# Effective lifetime of a slab or wire with surface recombination

## Result

Excess minority carriers diffuse with diffusivity $D$ in a slab of thickness $d$, or in a long circular wire of diameter $d$. They recombine in the bulk with lifetime $\tau_b$ and at the surface with recombination velocity $S$. At late times their density decays as $e^{-t/\tau_{\rm eff}}$ with

$$\frac1{\tau_{\rm eff}}=\frac1{\tau_b}+\frac1{\tau_s}.$$

The surface lifetime $\tau_s$ depends on the dimensionless number

$$h=\frac{Sd}{2D}.$$

**Slab.** With $a$ the wave number of the fundamental mode and $u=ad/2$,

$$u\tan u=h,\quad 0<u<\frac{\pi}{2},\qquad \frac1{\tau_s}=Da^2=\frac{4Du^2}{d^2}.$$

**Wire.** With $k$ the radial wave number of the fundamental mode, $w=kd/2$, and $J_0,J_1$ the Bessel functions of the first kind,

$$w\,\frac{J_1(w)}{J_0(w)}=h,\quad 0<w<j_{0,1},\qquad \frac1{\tau_s}=Dk^2=\frac{4Dw^2}{d^2}.$$

Here $j_{0,1}$ = 2.4048 is the smallest positive zero of $J_0$.

The limits and bounds are:

| | Slab | Wire |
|---|---|---|
| $1/\tau_s$ for $h\to0$ | $2S/d$ | $4S/d$ |
| $1/\tau_s$ for $h\to\infty$ | $\pi^2D/d^2$ | $4j_{0,1}^2D/d^2$ |
| lower bound on $\tau_s$ | $\dfrac{d}{2S}+\dfrac{d^2}{12D}$ | $\dfrac{d}{4S}+\dfrac{d^2}{32D}$ |
| upper bound on $\tau_s$ | $\dfrac{d}{2S}+\dfrac{d^2}{\pi^2D}$ | $\dfrac{d}{4S}+\dfrac{d^2}{4j_{0,1}^2D}$ |

The upper bound is the sum of the two limiting lifetimes and serves as an interpolation formula. Its largest relative excess over $\tau_s$, taken over all $h>0$, is 5.1 percent for the slab and 8.6 percent for the wire.

With increasing $h$, the surface lifetime leaves the thin limit, where it falls as $1/h$, and levels off at the diffusion limit; at equal $h$ it is shorter in the wire than in the slab. The figure shows $\tau_s$ from the root conditions in units of $d^2/(4D)$, together with the limits from the table. In these units the curves hold for any fixed $d$ and $D$.

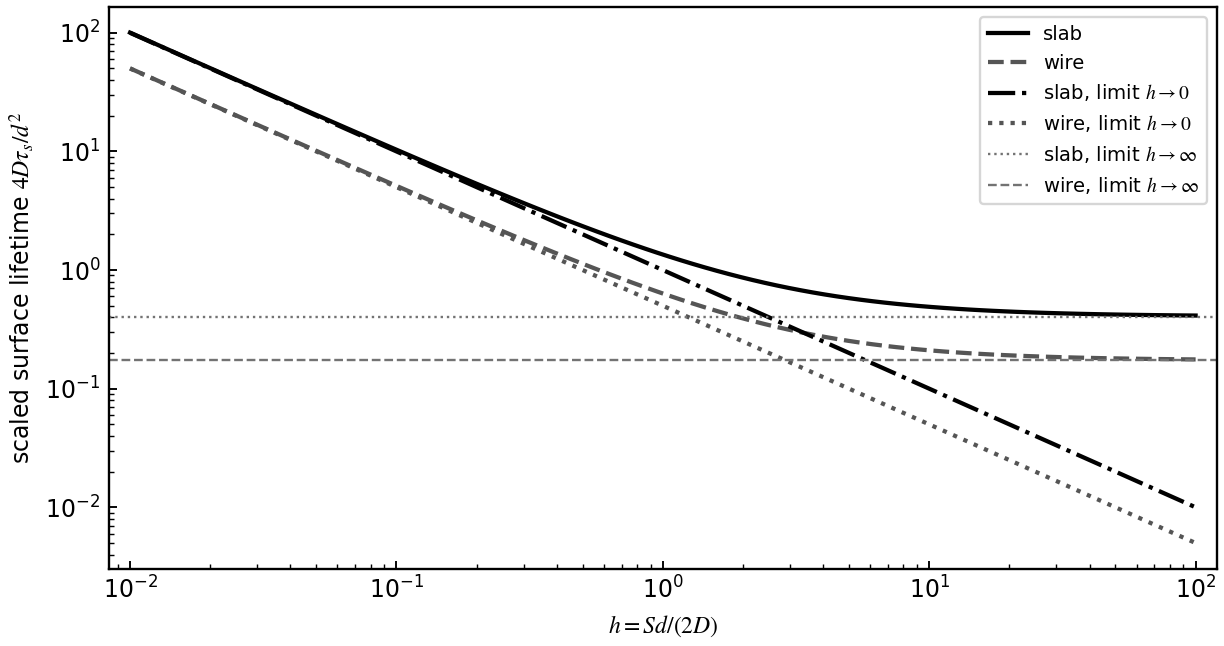

## Premises

1. The excess density $n$ is small compared with the majority density, and $D$, $\tau_b$ and $S$ are positive constants.
2. No electric field acts on the minority carriers inside the region considered. If a space-charge layer lies at the surface, $S$ refers to its inner edge, $d$ is measured between inner edges, and the carriers stored in the layer are neglected.
3. $S$ has the same value on the whole surface.
4. The density is uniform parallel to the faces of the slab, or along the axis of the wire.
5. Generation of excess carriers ends at $t=0$, leaving a density that is nowhere negative and not identically zero.

Inside the region, carrier conservation with Fick's law gives

$$\frac{\partial n}{\partial t}=D\nabla^2n-\frac{n}{\tau_b}.$$

At the surface, the diffusion flux along the outward normal $\nu$ supplies the recombination rate per area:

$$-D\frac{\partial n}{\partial\nu}=Sn.$$

## Proof

### Step 1: separating bulk and surface

Put $n=e^{-t/\tau_b}\,p$. The time derivative of the exponential cancels the bulk term, which leaves

$$\frac{\partial p}{\partial t}=D\nabla^2p,\qquad -D\frac{\partial p}{\partial\nu}=Sp .$$

A product $p=\varphi(\mathbf r)\,e^{-Dk^2t}$ solves this problem if

$$-\nabla^2\varphi=k^2\varphi,\qquad -D\frac{\partial\varphi}{\partial\nu}=S\varphi .$$

By premise 4 the domain is an interval for the slab and a disc for the wire. On either domain, the spectral theorem for the Laplacian with this boundary condition provides a complete orthogonal set of eigenfunctions with discrete eigenvalues $k^2$. The lowest eigenvalue is simple, and its eigenfunction $\varphi_0$ can be chosen positive in the interior.

The eigenvalues are positive. Multiplying the eigenvalue equation by $\varphi$ and integrating by parts gives

$$k^2\int\varphi^2\,dV=\int|\nabla\varphi|^2\,dV+\frac SD\oint\varphi^2\,dA>0 .$$

The right side could vanish only for a constant $\varphi$ that is zero on the surface, hence zero everywhere.

The initial density has a positive overlap with $\varphi_0$ by premise 5. The fundamental mode is therefore present, and every other mode decays faster. At late times $n\propto\varphi_0\,e^{-t/\tau_b-Dk_0^2t}$, so that

$$\frac1{\tau_{\rm eff}}=\frac1{\tau_b}+Dk_0^2,\qquad \frac1{\tau_s}=Dk_0^2 .$$

An eigenfunction that is positive in the interior must belong to the lowest eigenvalue. If it belonged to a higher one, it would be orthogonal to $\varphi_0$, but the integral of a product of two positive functions is not zero. It is therefore enough to find one positive eigenfunction for each geometry.

### Step 2: the slab

Let the faces lie at $x=\pm d/2$. The function $\varphi=\cos ax$ satisfies $-\varphi''=a^2\varphi$. At $x=d/2$ the boundary condition reads

$$Da\sin\frac{ad}{2}=S\cos\frac{ad}{2},$$

and at $x=-d/2$ symmetry gives the same equation. Multiplication by $d/(2D)$ and division by the cosine yield $u\tan u=h$.

On $0<u<\pi/2$ the derivative

$$\frac{d}{du}(u\tan u)=\tan u+\frac{u}{\cos^2u}$$

is positive, and $u\tan u$ runs from zero to infinity. There is thus one root in this interval for each $h>0$. For this root $|ax|\le u<\pi/2$, so $\cos ax$ is positive throughout the slab. By Step 1 it is the fundamental mode.

### Step 3: the wire

For a density that depends on the radius $r$ alone, the eigenvalue equation is

$$\varphi''+\frac{\varphi'}{r}+k^2\varphi=0 .$$

The solution that stays finite on the axis is $\varphi=J_0(kr)$. Since $J_0'=-J_1$, the boundary condition at $r=d/2$ is

$$DkJ_1(w)=SJ_0(w).$$

Multiplication by $d/(2D)$ and division by $J_0(w)$ give $wJ_1(w)/J_0(w)=h$.

The identities $(wJ_1)'=wJ_0$ and $J_0'=-J_1$ lead to

$$\frac{d}{dw}\,\frac{wJ_1}{J_0}=w\left[1+\left(\frac{J_1}{J_0}\right)^2\right]>0 .$$

On $0<w<j_{0,1}$ the function $J_0$ is positive. Hence $wJ_1$ rises from zero, and $J_1$ is still positive at $j_{0,1}$, where $J_0$ vanishes. The left side of the root condition therefore runs from zero to infinity, and there is one root in the interval. For this root $kr\le w<j_{0,1}$, so $J_0(kr)$ is positive throughout the wire and is the fundamental mode.

### Step 4: an expression for the slab lifetime, and its bounds

The product formula $\sin u=u\prod_{m\ge1}\left(1-u^2/m^2\pi^2\right)$ has the logarithmic derivative

$$\cot u=\frac1u-\sum_{m=1}^\infty\frac{2u}{m^2\pi^2-u^2}.$$

The root condition is $1/h=\cot u/u$. Dividing the expansion by $u$ and rearranging gives

$$\frac1{u^2}=\frac1h+F(u),\qquad F(u)=\sum_{m=1}^\infty\frac{2}{m^2\pi^2-u^2}.$$

With $\tau_s=d^2/(4Du^2)$ and $d^2/(4Dh)=d/(2S)$ this becomes

$$\tau_s=\frac{d}{2S}+\frac{d^2}{4D}F(u).$$

Every term of $F$ increases with $u$ on $0<u<\pi/2$. At the lower end $F(0)=(2/\pi^2)\sum_m m^{-2}=1/3$. At the upper end $\cot u=0$, so the expansion gives $F(\pi/2)=4/\pi^2$. Hence $1/3<F<4/\pi^2$, which proves both slab bounds.

### Step 5: the same for the wire

Let $j_{1,m}$ be the positive zeros of $J_1$. The product formula $J_1(w)=(w/2)\prod_{m\ge1}\left(1-w^2/j_{1,m}^2\right)$ gives

$$\frac{J_1'}{J_1}=\frac1w-\sum_{m=1}^\infty\frac{2w}{j_{1,m}^2-w^2}.$$

Insert $J_1'=J_0-J_1/w$ and divide by $w$:

$$\frac1h=\frac{J_0}{wJ_1}=\frac2{w^2}-2G(w),\qquad G(w)=\sum_{m=1}^\infty\frac1{j_{1,m}^2-w^2}.$$

Therefore $1/w^2=1/(2h)+G(w)$, and since $d^2/(8Dh)=d/(4S)$,

$$\tau_s=\frac{d^2}{4Dw^2}=\frac{d}{4S}+\frac{d^2}{4D}G(w).$$

Step 3 showed that $J_1>0$ on $0<w\le j_{0,1}$, so $j_{1,1}>j_{0,1}$ and each term of $G$ is positive and increasing on the interval.

For the lower end, the power series $J_0=1-w^2/4+\dots$ and $J_1=(w/2)(1-w^2/8+\dots)$ give $J_0/(wJ_1)=2/w^2-1/4+\dots$, and thus $G(0)=1/8$. At the upper end $J_0=0$ gives $G(j_{0,1})=1/j_{0,1}^2$. Hence $1/8<G<1/j_{0,1}^2$, which proves both wire bounds.

### Step 6: the limits

Multiplying the slab bounds by $2S/d$ gives

$$1+\frac h3<\frac{2S\tau_s}{d}<1+\frac{4h}{\pi^2}.$$

For $h\to0$ both sides tend to one, so $1/\tau_s\to2S/d$. Multiplying the wire bounds by $4S/d$ gives

$$1+\frac h4<\frac{4S\tau_s}{d}<1+\frac{2h}{j_{0,1}^2},$$

so $1/\tau_s\to4S/d$.

For $h\to\infty$ at fixed $D$ and $d$, the root conditions require $u\to\pi/2$ and $w\to j_{0,1}$. Inserting these values into $1/\tau_s=4Du^2/d^2$ and $1/\tau_s=4Dw^2/d^2$ gives the two diffusion limits.

The thin limits also follow from a particle balance. Integrating the equation for $p$ over the volume $V$ with surface area $A$, for the fundamental mode, gives

$$\frac1{\tau_s}=S\,\frac{\oint\varphi_0\,dA}{\int\varphi_0\,dV}=S\,\frac AV\,\frac{\varphi_{\rm surface}}{\varphi_{\rm mean}} .$$

The ratio $A/V$ is $2/d$ for the slab and $4/d$ for the wire. For $h\to0$ the roots $u$ and $w$ tend to zero, the mode becomes uniform, and the last factor tends to one.

### Step 7: the largest excess of the interpolation formula

Write $v=u^2$ for the slab. The relative excess of the upper bound over $\tau_s$ is

$$\varepsilon(v)=v\left(\frac4{\pi^2}-F\right)=\frac{4v}{\pi^2}-2\sum_{m=1}^\infty\left(\frac{m^2\pi^2}{m^2\pi^2-v}-1\right).$$

Each term of the sum is strictly convex in $v$, so $\varepsilon$ is strictly concave. It vanishes at $v=0$ and at $v=\pi^2/4$, and therefore has a single maximum between them. In terms of the root,

$$\varepsilon=u\cot u+\frac{4u^2}{\pi^2}-1,$$

with its maximum at $u$ = 1.15.

For the wire, with $v=w^2$, the excess is $v(1/j_{0,1}^2-G)$. The same argument applies, with $j_{1,m}^2$ in place of $m^2\pi^2$ and without the factor 2 before the sum. Here

$$\varepsilon=\frac{wJ_0(w)}{2J_1(w)}+\frac{w^2}{j_{0,1}^2}-1,$$

with its maximum at $w$ = 1.80. The two maxima are the percentages stated with the result. $\blacksquare$

## Numerical illustration: a model GaAs nanowire

A model GaAs nanowire has the given diameter $d$ = 100 nm and the given surface recombination velocity $S$ = 10⁶ cm/s. Its diffusivity $D$ = 10 cm²/s and bulk lifetime $\tau_b$ = 1 ns are assumed parameters. The bands are taken as flat up to the surface, so $d$ is the full diameter.

1. The dimensionless number is $h=Sd/(2D)$ = 0.500.
2. The root of $wJ_1(w)/J_0(w)=h$ below $j_{0,1}$ is $w$ = 0.9408.
3. The surface lifetime is $\tau_s=d^2/(4Dw^2)$ = 2.825 ps.
4. The bounds of Step 5 are 2.812 ps and 2.932 ps, and $\tau_s$ lies between them.
5. The thin-wire formula alone gives $d/(4S)$ = 2.50 ps. Its ratio to $\tau_s$ is 0.885, which by the particle balance is the surface density divided by the mean density in the fundamental mode.
6. Adding the bulk rate gives $\tau_{\rm eff}=(1/\tau_b+1/\tau_s)^{-1}$ = 2.817 ps.

In this model the surface shortens the lifetime from $\tau_b$ by a factor of 355.